# Finding an ion's activation dipole from a current–sweep curve

An oxide film on zirconium thickens while the voltage across it is ramped at a rate $s$. The current density $i$ settles on a plateau, calculated here for 298 K with rough material parameters. Hidden in how this plateau depends on $s$ is $qa$, the ion's effective charge times the distance to the top of its hopping barrier.

**Step 1: the ramp sets the growth rate.** On the plateau the field $E$ in the film is constant, so each added volt needs new thickness $1/E$. The film must grow at $s/E$.

**Step 2: the current pays for growth and loss.** Ionic current makes oxide at a rate $\kappa i$, with $\kappa = 560$ nm per C/cm². The electrolyte is assumed to dissolve it at a constant rate $r$. Hence

$$\frac{s}{E}=\kappa i-r .$$

As $s\to0$, the current only replaces lost oxide. This is the flat floor, $i_{\rm f}=r/\kappa$, and therefore

$$E=\frac{s}{\kappa\,(i-i_{\rm f})}.$$

The curve is now a field meter.

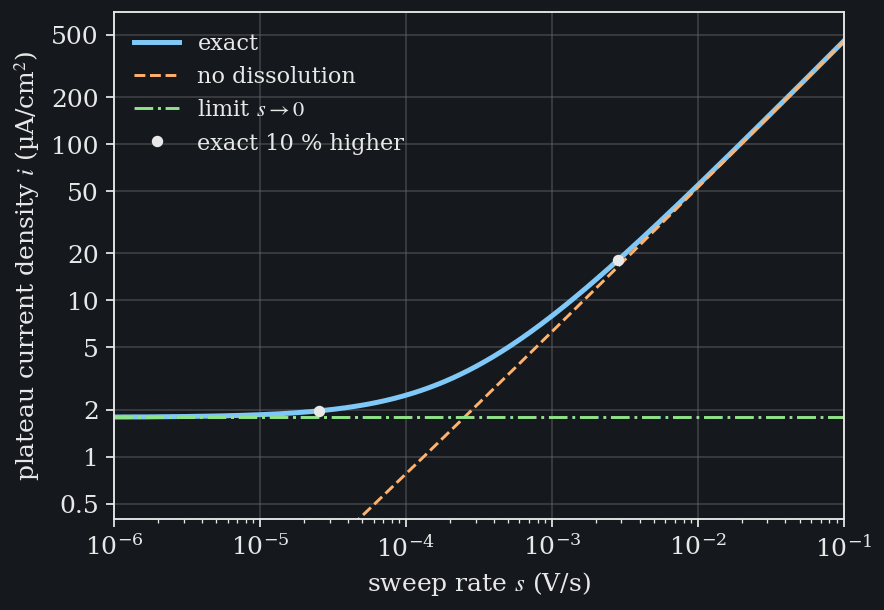

**Step 3: read the field at two points.** At the left white dot, the blue curve lies 10 % above the floor of 1.8 µA/cm². The excess, 0.18 µA/cm², grows oxide at $1.0\times10^{-4}$ nm/s. Divide the sweep rate below the dot by this growth rate: the field is about 0.25 V/nm.

Now follow the blue curve to the right edge, at 0.1 V/s, and read its current. The floor hardly matters there, and the same formula gives about 0.40 V/nm.

The sweep rate has risen several thousandfold, the field by only a factor of 1.6. That modest rise still marks the shape. At a fixed 0.25 V/nm, the current at the right edge would be about 710 µA/cm², level with the top of the frame. The blue curve ends visibly lower because a stronger field needs less new oxide per volt.

**Step 4: turn the field change into $qa$.** The field lowers the barrier for a forward hop by $qaE$, so $i\propto e^{\beta E}$ with $\beta=qa/kT$. All the ionic current counts here, including the part that replaces dissolved oxide. The logarithm of the ratio of your two currents is about 5.4, so

$$\beta\approx\frac{5.4}{0.40-0.25}\approx36\ \mathrm{nm/V}.$$

With $kT/e=0.0257$ V, this gives $qa\approx0.9\,e\,$nm. The value put into the calculation was 1.0 $e\,$nm. The difference is within reading error: an error of 0.01 V/nm in the field difference alone shifts the result by about 7 %.

With the other parameters unchanged, doubling $qa$ would roughly halve the field at every sweep rate. The right-hand branch would keep almost the same slope but lie nearly twice as high. Its slope shows by what factor the field grows, its height how large the field is in V/nm. The dipole is written in the two together.